**Student:** The crystal takes in vacancies and self-interstitials at the melt interface, and they annihilate in pairs. Why should the ratio of pull rate to temperature gradient decide which species is left?

**Lecturer:** Because annihilation removes one of each, it leaves the difference of their fluxes untouched. Let $z$ run from the interface at $z=0$ into the crystal. The crystal moves towards positive $z$ at constant speed $v>0$. The gradient $G=-(dT/dz)_{z=0}$ is positive, and $x=v/G$. These are the premises:

1. The state is steady and depends on $z$ alone, so every radius of the crystal sees the same $G$.
2. Vacancies and interstitials move by convection with the crystal and by diffusion with constant coefficients $D_V$ and $D_I$. There is no drift driven by the temperature gradient.
3. They disappear or appear in pairs alone. There are no sinks in the bulk, no clusters, and no exchange with the side surface.
4. At $z=0$ both concentrations have their equilibrium values $C_{Ve}$ and $C_{Ie}$.
5. Recombination is fast enough to hold the product $C_VC_I$ at its local equilibrium value.
6. Far from the interface the concentration profiles are flat.

## The conserved flux

**Student:** Where does the untouched difference appear in the equations?

**Lecturer:** The fluxes along $+z$ are

$$J_V=vC_V-D_V\frac{dC_V}{dz},\qquad J_I=vC_I-D_I\frac{dC_I}{dz}.$$

Let $r(z)$ be the net number of pairs annihilated per volume and time. In the steady state

$$\frac{dJ_V}{dz}=-r,\qquad \frac{dJ_I}{dz}=-r.$$

Subtraction removes $r$:

$$\frac{d}{dz}(J_V-J_I)=0.$$

So $J_V-J_I$ has one value throughout the crystal. Far from the interface the profiles are flat, the diffusive parts vanish, and this value is $v\Delta_\infty$, where $\Delta_\infty=C_V-C_I$ is the difference there. Equating it to the value at the interface gives

$$v\Delta_\infty=v(C_{Ve}-C_{Ie})-D_VC_V'(0)+D_IC_I'(0). \tag{1}$$

A prime means $d/dz$.

**Student:** Both concentrations fall away from the interface. Then both species diffuse into the crystal, yet your two diffusion terms have opposite signs.

**Lecturer:** Both do diffuse inward, and the opposite signs come from forming vacancies minus interstitials. With $C_V'(0)<0$, the term $-D_VC_V'(0)$ is positive and adds vacancies. With $C_I'(0)<0$, the term $D_IC_I'(0)$ is negative, because an inward flow of interstitials lowers the difference.

## What recombination fixes

**Student:** Equation (1) still needs two gradients. Does fast recombination supply them?

**Lecturer:** It supplies one relation between them. Let the equilibrium concentrations follow Arrhenius laws with formation energies $E_V$ and $E_I$, and let $T_m$ be the interface temperature. Premise 5 then reads

$$C_VC_I=P(z)=C_{Ve}C_{Ie}\exp\left[-\frac{E_V+E_I}{k}\left(\frac1T-\frac1{T_m}\right)\right],$$

with $k$ the Boltzmann constant. For the temperature profile I take

$$\frac1T=\frac1{T_m}+\frac{G}{T_m^2}z. \tag{2}$$

Differentiating (2) gives $-T^{-2}\,dT/dz=G/T_m^2$, so $dT/dz=-G$ at $z=0$, as the definition of $G$ requires. Inserting (2) into $P$ gives

$$P(z)=C_{Ve}C_{Ie}\,e^{-2\kappa z},\qquad \kappa=\gamma G,\qquad \gamma=\frac{\bar E}{kT_m^2},\qquad \bar E=\frac{E_V+E_I}{2}. \tag{3}$$

The logarithmic derivative of $C_VC_I=P$ is

$$\frac{C_V'}{C_V}+\frac{C_I'}{C_I}=-2\kappa. \tag{4}$$

That is one equation for two gradients.

## The critical case

**Student:** So you need a second condition. Will you simply give each species half of $2\kappa$?

**Lecturer:** For the critical case, in which $\Delta_\infty=0$, that split can be derived for exponential profiles. Try

$$C_V=C_{Ve}e^{-pz},\qquad C_I=C_{Ie}e^{-qz},\qquad p,q>0.$$

They meet the boundary values, and (4) demands $p+q=2\kappa$. Their flux difference is

$$J_V-J_I=(v+pD_V)C_{Ve}e^{-pz}-(v+qD_I)C_{Ie}e^{-qz}.$$

It has to be constant, and it tends to zero for large $z$, so it is zero at every $z$. Both prefactors are positive. The two terms can therefore cancel at every $z$ only if the exponents agree, which gives $p=q=\kappa$. The prefactors must agree as well:

$$(v+\kappa D_V)C_{Ve}=(v+\kappa D_I)C_{Ie}. \tag{5}$$

Collecting the terms with $v$ gives

$$v(C_{Ve}-C_{Ie})=\kappa(D_IC_{Ie}-D_VC_{Ve}).$$

With $\kappa=\gamma G$, division by $G(C_{Ve}-C_{Ie})$ yields the critical ratio

$$x_{cr}=\gamma\,\frac{D_IC_{Ie}-D_VC_{Ve}}{C_{Ve}-C_{Ie}}. \tag{6}$$

**Student:** That is a ratio of differences. It could be negative.

**Lecturer:** Then no positive pull rate would satisfy (5). I therefore add a seventh premise:

$$C_{Ve}>C_{Ie},\qquad D_IC_{Ie}>D_VC_{Ve}.$$

Vacancies are more numerous at the interface, while interstitials have the larger product of diffusivity and concentration. Together the inequalities require $D_I>D_V$, and they make $x_{cr}$ positive.

**Student:** Does your exponential solution really describe annihilation, or might it need pairs to be created somewhere?

**Lecturer:** Calculate $r=-dJ_V/dz$ from the vacancy flux:

$$r(z)=\kappa(v+\kappa D_V)C_{Ve}e^{-\kappa z}>0.$$

Pairs are annihilated on balance at every $z$. By (5), the interstitial flux gives the same $r$. Integration over the crystal gives

$$\int_0^\infty r\,dz=(v+\kappa D_V)C_{Ve}=J_V(0),$$

so every vacancy that enters is annihilated, and by (5) so is every interstitial.

## Away from the critical ratio

**Student:** Now change the pull rate. The profiles change, so your gradients are no longer valid.

**Lecturer:** Here an eighth premise enters. The interface gradients keep their critical-case form,

$$C_V'(0)=-\gamma G\,C_{Ve},\qquad C_I'(0)=-\gamma G\,C_{Ie}, \tag{7}$$

also when $x\ne x_{cr}$. This concerns the gradients at $z=0$. The rest of each profile may differ from the critical exponential.

**Student:** Can't you derive (7) from recombination?

**Lecturer:** Equation (4) leaves one freedom. Let $\varepsilon$ measure an unequal split:

$$C_V'(0)=-(\kappa-\varepsilon)C_{Ve},\qquad C_I'(0)=-(\kappa+\varepsilon)C_{Ie}.$$

The sum in (4) is still $-2\kappa$. Insertion into (1) and division by $v$ give

$$\Delta_\infty=(C_{Ve}-C_{Ie})-\frac{\kappa(D_IC_{Ie}-D_VC_{Ve})}{v}-\frac{\varepsilon}{v}(D_VC_{Ve}+D_IC_{Ie}). \tag{8}$$

The critical solution has $\varepsilon=0$. Premise (7) sets $\varepsilon=0$ at the other ratios too, and the last term of (8) states what this choice leaves out.

**Student:** Then finish with $\varepsilon=0$.

**Lecturer:** By (6), $\gamma(D_IC_{Ie}-D_VC_{Ve})=x_{cr}(C_{Ve}-C_{Ie})$. With $\kappa=\gamma G$, the second term of (8) becomes

$$\frac{G}{v}\,x_{cr}(C_{Ve}-C_{Ie})=\frac{x_{cr}}{x}(C_{Ve}-C_{Ie}).$$

Therefore

$$\boxed{\;\Delta_\infty=C_V-C_I=(C_{Ve}-C_{Ie})\left(1-\frac{x_{cr}}{x}\right)\;} \tag{9}$$

Here $C_V$ and $C_I$ on the left are the concentrations far from the interface, while $C_{Ve}$ and $C_{Ie}$ belong to the interface.

## From a difference to a concentration

**Student:** A difference of concentrations is not a concentration. A small difference could hide large amounts of both species.

**Lecturer:** Recombination excludes that once the crystal has cooled. Insert $C_I=C_V-\Delta_\infty$ into $C_VC_I=P$:

$$C_V^2-\Delta_\infty C_V-P=0.$$

The root that is not negative, and the corresponding $C_I$, are

$$C_V=\frac{\sqrt{\Delta_\infty^2+4P}+\Delta_\infty}{2},\qquad C_I=\frac{\sqrt{\Delta_\infty^2+4P}-\Delta_\infty}{2}.$$

By (3), $P$ tends to zero along the crystal. The limits are

$$C_V\to\frac{|\Delta_\infty|+\Delta_\infty}{2},\qquad C_I\to\frac{|\Delta_\infty|-\Delta_\infty}{2}.$$

If $\Delta_\infty>0$, vacancies survive with concentration $\Delta_\infty$ and the interstitials vanish. If $\Delta_\infty<0$, interstitials survive with concentration $|\Delta_\infty|$ and the vacancies vanish. If $\Delta_\infty=0$, both vanish.

**Student:** So a fast pull gives vacancies. Does that follow from (9) by itself?

**Lecturer:** It follows from (9) together with $C_{Ve}>C_{Ie}$. The prefactor is then positive, and the bracket is positive for $x>x_{cr}$ and negative for $x<x_{cr}$. If both inequalities of the seventh premise were reversed, (6) would still give a positive $x_{cr}$, but the prefactor in (9) would be negative and the two species would change places.

**Student:** And physically, at fixed $G$?

**Lecturer:** Convection brings in the difference $v(C_{Ve}-C_{Ie})$, which favours vacancies and grows with $v$. Diffusion brings in a surplus $\kappa(D_IC_{Ie}-D_VC_{Ve})$ of interstitials, which under (7) does not depend on $v$. The two balance at $x_{cr}$, and a faster pull tips the balance towards vacancies.

## A crystal slightly above the critical ratio

**Student:** Take a 300 mm crystal pulled 5 percent above the critical ratio. Then 5 percent of the interface difference survives?

**Lecturer:** Slightly less. Put $x=(1+\delta)x_{cr}$ into (9):

$$\frac{\Delta_\infty}{C_{Ve}-C_{Ie}}=1-\frac1{1+\delta}=\frac{\delta}{1+\delta}.$$

For $\delta$ equal to 5 percent this is 4.76 percent.

For a concentration we need a model crystal. All of its parameters in this table are assumed:

| Assumed parameter | Value |
|---|---|
| $C_{Ve}$ | 8 × 10¹⁴ cm⁻³ |
| $C_{Ie}$ | 6 × 10¹⁴ cm⁻³ |
| $D_V$ | 4 × 10⁻⁵ cm²/s |
| $D_I$ | 5 × 10⁻⁴ cm²/s |
| $\bar E$ | 4 eV |
| $T_m$ | 1700 K |
| $G$ | 3 K/mm |

They satisfy both inequalities of the seventh premise. Equation (6) gives $x_{cr}$ = 0.00215 mm²/(K s). The chosen ratio is $x$ = 0.00226 mm²/(K s), and the pull rate is $v=xG$ = 0.00678 mm/s.

**Student:** Show me the balance of fluxes before you use the boxed formula.

**Lecturer:** The convective vacancy surplus is 1.3559 × 10¹¹ cm⁻² s⁻¹. The diffusive interstitial surplus is 1.2914 × 10¹¹ cm⁻² s⁻¹. Their difference, divided by $v$, is 9.52 × 10¹² cm⁻³. Equation (9) gives the same result:

$$\Delta_\infty=(C_{Ve}-C_{Ie})\frac{\delta}{1+\delta},$$

which is **9.52 × 10¹² cm⁻³**. It is positive, so the survivors are vacancies.

Which species survives at other ratios, and how much of it? The plot shows the concentrations far from the interface that follow from (9) as $x$ varies, with $C_{Ve}$, $C_{Ie}$, $D_V$, $D_I$, $\bar E$ and $T_m$ fixed at the values in the table. Below $x_{cr}$ only interstitials are left, above it only vacancies, and at $x_{cr}$ both concentrations are zero.

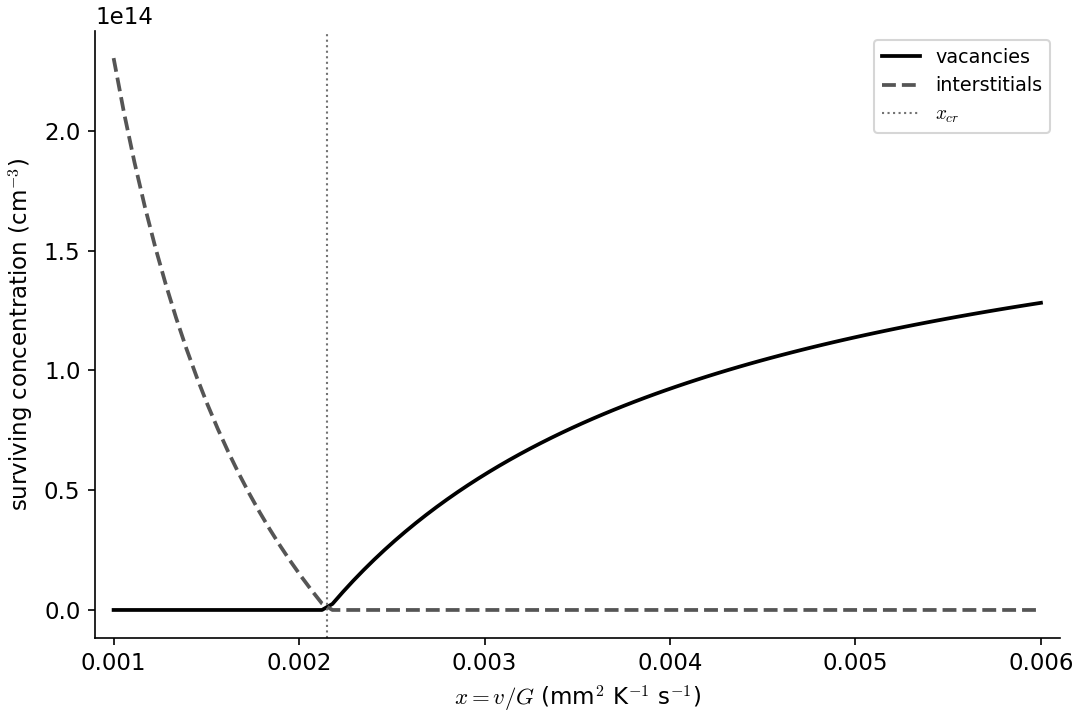

**Student:** Where does the diameter enter?

**Lecturer:** In the total number, since premise 1 makes the concentration uniform over the cross-section. A slice of thickness 1 mm from this crystal holds 6.73 × 10¹⁴ surviving vacancies, counted before any clustering.